\section*{Where is the virtual source of a plume, from two on-axis rates?}

\textbf{Question.} I monitor the deposition rate of a titanium plume on its vertical axis, once at $h_1=$ 300~mm and once at $h_2=$ 600~mm above the melt. My notes say that the plume acts as if it came from a virtual source at height
\begin{equation}
z=\frac{s\,h_1-h_2}{s-1},\qquad s=\sqrt{\frac{R_1}{R_2}},
\label{result}
\end{equation}
where $R_1$ and $R_2$ are the two rates. I can see that an inverse-square law must be behind this. Is there also an argument that does not start from that law? And what has to be true of the plume in each case? For a worked example, take the readings $R_1=$ 1.80~nm/s and $R_2=$ 0.40~nm/s.

\bigskip
\textbf{Answer.} Yes. The first route below starts from a point emitter and is algebra. The second starts from conservation of atoms along straight rays, and the inverse-square law comes out of it as a result.

\subsection*{Conventions}

Heights are measured upward from the melt surface, so $z>0$ means a virtual source above the melt and $z<0$ one below it. Both monitors lie on the axis, face straight down and are small. The lower one is withdrawn while the upper one reads, and the source is steady over both readings. The heights satisfy $h_1<h_2$ and the rates satisfy $R_1>R_2>0$, so that $s>1$.

A rate here is a growth rate of film thickness. If $J$ is the number of atoms that cross a unit of horizontal area per unit time, $\sigma$ the fraction that sticks and $n$ the number of atoms per unit volume of film, then
\begin{equation}
R=\frac{\sigma J}{n}.
\label{rate}
\end{equation}
I take $\sigma$ and $n$ to be the same at both heights. They then cancel in the ratio, and $R_1/R_2=J_1/J_2$.

\subsection*{Route 1: a point emitter and a quadratic equation}

Suppose that all atoms travel in straight lines from one point on the axis at height $z<h_1$. Let $I_0$ be the number emitted per unit time and unit solid angle along the axis, with an angular distribution that is continuous there. A small horizontal area $\mathrm{d}A$ on the axis at height $h$ faces the point at the distance $h-z$, so it subtends the solid angle $\mathrm{d}A/(h-z)^2$. It receives $I_0\,\mathrm{d}A/(h-z)^2$ atoms per unit time. With (\ref{rate}),
\begin{equation}
R(h)=\frac{K}{(h-z)^2},\qquad K=\frac{\sigma I_0}{n}.
\label{inverse}
\end{equation}

There are two unknowns, $K$ and $z$, and two readings. Dividing the readings removes $K$:
\begin{equation}
s^2=\frac{R_1}{R_2}=\frac{(h_2-z)^2}{(h_1-z)^2}.
\label{ratio}
\end{equation}
Clear the denominator and factor the difference of two squares:
\begin{equation}
\bigl[s(h_1-z)-(h_2-z)\bigr]\,\bigl[s(h_1-z)+(h_2-z)\bigr]=0.
\label{factors}
\end{equation}
The two factors give the two roots
\begin{equation}
z_-=\frac{s\,h_1-h_2}{s-1},\qquad z_+=\frac{s\,h_1+h_2}{s+1}.
\label{roots}
\end{equation}

The second root is a weighted mean of $h_1$ and $h_2$ with the positive weights $s/(s+1)$ and $1/(s+1)$. It lies between the monitors, which contradicts the premise $z<h_1$. For the first root,
\begin{equation}
h_1-z_-=\frac{s\,h_1-h_1-s\,h_1+h_2}{s-1}=\frac{h_2-h_1}{s-1}>0,
\label{distance}
\end{equation}
so it lies below the lower monitor, as required. Hence $z=z_-$, which is (\ref{result}).

The solution is also complete. The source strength follows from the lower reading and (\ref{distance}):
\begin{equation}
K=R_1\,(h_1-z)^2=R_1\left(\frac{h_2-h_1}{s-1}\right)^2 .
\label{strength}
\end{equation}
Adding $h_2-h_1$ to (\ref{distance}) gives $h_2-z=s(h_2-h_1)/(s-1)$. Therefore $K/(h_2-z)^2=R_1/s^2=R_2$, and the pair $(z,K)$ reproduces both readings. Any two readings with $R_1>R_2>0$ thus fix one such pair, so two readings alone cannot test the inverse-square law.

\subsection*{Route 2: conservation of atoms in a narrow bundle of rays}

Now drop the point emitter and the inverse-square law. Look at the space between the two monitor planes, and assume the following there.

\begin{itemize}
\item Atoms move upward in straight lines and are neither lost nor added.
\item Through each point passes one direction of motion. The speeds may differ.
\item The pattern of rays is unchanged by rotation about the axis and by reflection in any plane that contains the axis.
\item The ray directions vary smoothly with position, the flux varies continuously, and no two rays meet between the planes or on them.
\end{itemize}

Label each ray by its horizontal position $\mathbf X=(X,Y)$ in the plane $h_1$, measured from the axis. By the two symmetries its horizontal displacement per unit of height points along $\mathbf X$. It can be written as $m(\rho^2)\,\mathbf X$ with $\rho=|\mathbf X|$, where $m$ is taken to be a smooth function. A straight ray then reaches height $h$ at
\begin{equation}
\mathbf x(h)=\bigl[1+(h-h_1)\,m(\rho^2)\bigr]\,\mathbf X .
\label{map}
\end{equation}
No common starting point has been put in: rays with different $\rho$ may point back to different places on the axis.

\textbf{The change of area.} Write $\kappa=m(0)$ and let $m'$ be the derivative of $m$ with respect to its argument. The derivative of the map (\ref{map}) has the components
\begin{equation}
\frac{\partial x_i}{\partial X_j}=\bigl[1+(h-h_1)m\bigr]\delta_{ij}+2(h-h_1)\,m'\,X_iX_j .
\label{jacobian}
\end{equation}
On the axis $\mathbf X=0$, and the last term vanishes. What remains is a multiple of the $2\times2$ unit matrix, so a small area around the axis is magnified by
\begin{equation}
\det\frac{\partial\mathbf x}{\partial\mathbf X}\bigg|_{\mathbf X=0}=\bigl[1+\kappa(h-h_1)\bigr]^2 .
\label{area}
\end{equation}
The square arises because the bundle widens by the same factor in both horizontal directions.

\textbf{The count of atoms.} The atoms that cross a small disc $D$ around the axis in the plane $h_1$ are those that later cross its image in the plane $h_2$. In a steady state the two numbers per unit time are equal. Changing variables from $\mathbf x$ to $\mathbf X$ in the upper integral gives
\begin{equation}
\int_D J_1(\mathbf X)\,\mathrm{d}^2X=\int_D J_2\bigl(\mathbf x(h_2)\bigr)\left|\det\frac{\partial\mathbf x}{\partial\mathbf X}\right|\mathrm{d}^2X .
\label{count}
\end{equation}
Divide by the area of $D$ and let $D$ shrink to the axis. With (\ref{area}) at $h=h_2$,
\begin{equation}
\frac{R_1}{R_2}=\frac{J_1}{J_2}=\bigl[1+\kappa(h_2-h_1)\bigr]^2 .
\label{conserve}
\end{equation}

\textbf{The sign of the root.} The bracket in (\ref{conserve}) equals $+s$ or $-s$. Suppose it were negative. By continuity $1+(h_2-h_1)m(\rho^2)$ would be negative for rays near the axis too. The bracket in (\ref{map}) starts at 1 in the lower plane, so it would pass through zero on the way up. Each such ray would then meet the axial ray between the planes, which is excluded. The bracket is therefore $+s$, and
\begin{equation}
\kappa=\frac{s-1}{h_2-h_1}>0 .
\label{kappa}
\end{equation}
The two rates have thus measured how fast the bundle spreads.

\textbf{The apex.} Extend the rays backward as straight lines. Since $\kappa>0$, $m(\rho^2)$ is positive near the axis by continuity. A ray with a small enough label $\rho>0$ therefore cuts the axis where the bracket in (\ref{map}) vanishes, at the height $h_1-1/m(\rho^2)$. As $\rho\to0$ these crossings tend to one height, and this limit defines the virtual source:
\begin{equation}
z=h_1-\frac1\kappa=h_1-\frac{h_2-h_1}{s-1}=\frac{s\,h_1-h_2}{s-1}.
\label{apex}
\end{equation}
This is (\ref{result}) again. In terms of similar triangles, a ray close to the axis is $s$ times farther from it at $h_2$ than at $h_1$, so its apex is $s$ times farther from $h_2$ than from $h_1$.

The inverse-square law now follows. The count of atoms holds for any plane between the monitors, and $1+\kappa(h-h_1)=\kappa(h-z)$, so
\begin{equation}
R(h)=\frac{R_1}{\kappa^2(h-z)^2},\qquad h_1\le h\le h_2 .
\label{derivedlaw}
\end{equation}

\subsection*{Your readings}

The readings give $s=$ 2.121. Equation (\ref{result}) then puts the virtual source at $z=$ 32.5 mm, above the melt. The spreading rate of the bundle is $\kappa=$ 3.74 per metre, and $1/\kappa=$ 267.5 mm is the distance from the apex up to the lower monitor.

The sign of $z$ can be read off before any root is taken. Since $s>1$, (\ref{result}) is positive when $s>h_2/h_1$, that is, when $R_1h_1^2>R_2h_2^2$. Your readings meet this condition.

The ratio $R_1/R_2$ is varied in the plot of $z$ from (\ref{result}), with the monitors held at $h_1=$ 300~mm and $h_2=$ 600~mm. The curve rises through the melt surface at $R_1/R_2=(h_2/h_1)^2=$ 4, and your ratio of 4.5 lies just beyond this crossing. Toward smaller ratios the curve steepens and the apex drops far below the melt.

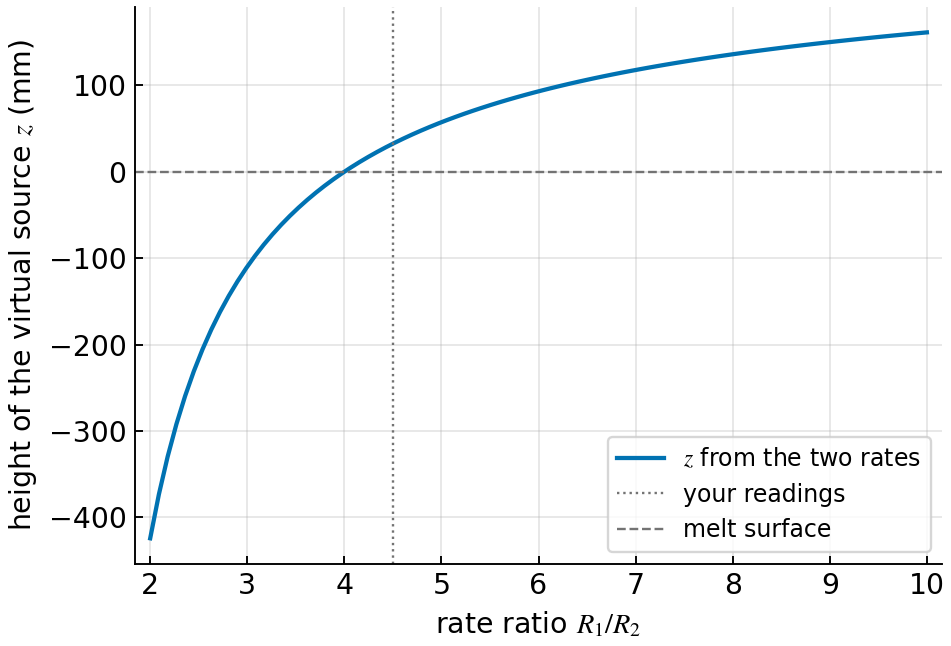

A third reading tests the law. From (\ref{inverse}), $R^{-1/2}=(h-z)/\sqrt K$ is a straight line in $h$, and it reaches zero at $h=z$. The line through your two points predicts, at a height $h_3$,
\begin{equation}
\frac{1}{\sqrt{R_3}}=\frac{1}{h_2-h_1}\left(\frac{h_2-h_3}{\sqrt{R_1}}+\frac{h_3-h_1}{\sqrt{R_2}}\right).
\label{third}
\end{equation}
At $h_3=$ 450~mm this is $R_3=$ 0.739 nm/s. If you placed the apex at the melt surface and calibrated on the lower monitor, you would predict $R_1(h_1/h_3)^2=$ 0.800 nm/s, which is higher.

\subsection*{How errors in the readings move the apex}

Let the ratio $R_1/R_2$ be in error by a small relative amount $\varepsilon$. Then $s$ changes by $s\varepsilon/2$ to first order. Differentiating (\ref{result}) gives $\mathrm{d}z/\mathrm{d}s=(h_2-h_1)/(s-1)^2$, so
\begin{equation}
\delta z=\frac{s\,(h_2-h_1)}{2(s-1)^2}\,\varepsilon=\frac{(h_1-z)(h_2-z)}{2(h_2-h_1)}\,\varepsilon .
\label{error}
\end{equation}
The second form follows from the distances $h_1-z$ and $h_2-z$ found in Route 1. For an assumed error of 1\% it gives $\delta z=$ 2.53 mm with your readings. Putting the raised ratio into (\ref{result}) directly gives a shift of 2.50 mm.

With $h_1$, $z$ and $\varepsilon$ held fixed, the factor $(h_2-z)/(h_2-h_1)=1+(h_1-z)/(h_2-h_1)$ falls toward 1 as $h_2$ grows. Moving the upper monitor up therefore reduces $\delta z$, but not below $(h_1-z)\varepsilon/2$.

Errors in height enter through
\begin{equation}
\frac{\partial z}{\partial h_1}=\frac{s}{s-1},\qquad \frac{\partial z}{\partial h_2}=-\frac{1}{s-1}.
\label{heights}
\end{equation}
With your readings these are 1.89 and −0.892. Their sum is 1, so a common error in both heights, such as a misjudged melt level, moves $z$ by that same amount.

\subsection*{What each route assumes}

\textbf{Common to both.} The source is steady, the monitors are small, horizontal and on the axis, and $\sigma$ and $n$ are equal at the two heights. If they are not, $R_1/R_2$ is $J_1/J_2$ times the ratio of the lower to the upper value of $\sigma/n$, and a small departure of that ratio from 1 acts like the error $\varepsilon$ in (\ref{error}).

\textbf{Route 1} assumes one emitting point below the lower monitor and straight flight from it to both monitors. It needs no rotational symmetry, since the axial intensity $I_0$ is all that enters. Its algebra, from (\ref{ratio}) on, uses the inverse-square law at the two heights and the premise $z<h_1$.

\textbf{Route 2} assumes no emitting point. It needs the symmetries, one direction of motion at each point, and straight flight without loss between the two planes. It makes no statement about the space below $h_1$. Atoms may collide there, provided that they arrive at the lower plane with the ordered directions described above. The point $z$ is then the apex of the extended rays near the axis, and no atom need have started from it.

The symmetries matter. If the bundle spread at different rates $\kappa_x$ and $\kappa_y$ in the two horizontal directions, (\ref{conserve}) would become
\begin{equation}
\frac{R_1}{R_2}=\bigl[1+\kappa_x(h_2-h_1)\bigr]\bigl[1+\kappa_y(h_2-h_1)\bigr],
\label{astigmatic}
\end{equation}
and one ratio could not fix two spreading rates.

\textbf{Loss between the planes} violates both sets of premises. Suppose that a fraction $T<1$ of the atoms bound for the upper monitor survives the stretch from $h_1$ to $h_2$, and that none are scattered into it. The measured $s$ is then $1/\sqrt T$ times its loss-free value. Because $\mathrm{d}z/\mathrm{d}s>0$, formula (\ref{result}) places the apex too high.

\textbf{An extended melt} whose atoms fly without collisions, each part emitting in all upward directions, violates both sets as well, because atoms from different parts of the surface reach the same point from different directions. Take a flat disc of radius $a$ at height zero that emits $J_0$ atoms per unit area and time with a cosine law, and let the atoms fly without collisions. A ring of radius $t$ is seen from height $h$ at the distance $\sqrt{t^2+h^2}$. The cosine $h/\sqrt{t^2+h^2}$ enters once for emission and once for arrival, so
\begin{equation}
J(h)=J_0\int_0^a\frac{2t\,h^2}{(t^2+h^2)^2}\,\mathrm{d}t=\frac{J_0\,a^2}{h^2+a^2}.
\label{disc}
\end{equation}
Two monitors above this disc would give
\begin{equation}
s_{\rm d}=\sqrt{\frac{h_2^2+a^2}{h_1^2+a^2}}<\frac{h_2}{h_1}.
\label{discs}
\end{equation}
The inequality holds because, after squaring and cross-multiplying, it reduces to $a^2h_1^2<a^2h_2^2$. By the sign rule above, (\ref{result}) then returns a negative height. To first order in $a^2$ it is
\begin{equation}
z_{\rm d}\simeq-\frac{a^2}{2}\left(\frac1{h_1}+\frac1{h_2}\right).
\label{discz}
\end{equation}
This depends on where the monitors stand, so the disc has no single virtual source. For an assumed radius of 20~mm, your two heights give $z_{\rm d}=$ −0.9997 mm from (\ref{result}) and −1.000 mm from (\ref{discz}).

The disc model yields $z_{\rm d}<0$ for every radius, whereas your readings yield $z>0$. A flat, collisionless cosine emitter at the melt surface therefore cannot produce them under the common premises. A point emitter at $z$ can, and so can a bundle of ordered rays whose extensions meet there. The two rates do not tell these apart: they fix the apex, and the premises decide what it stands for.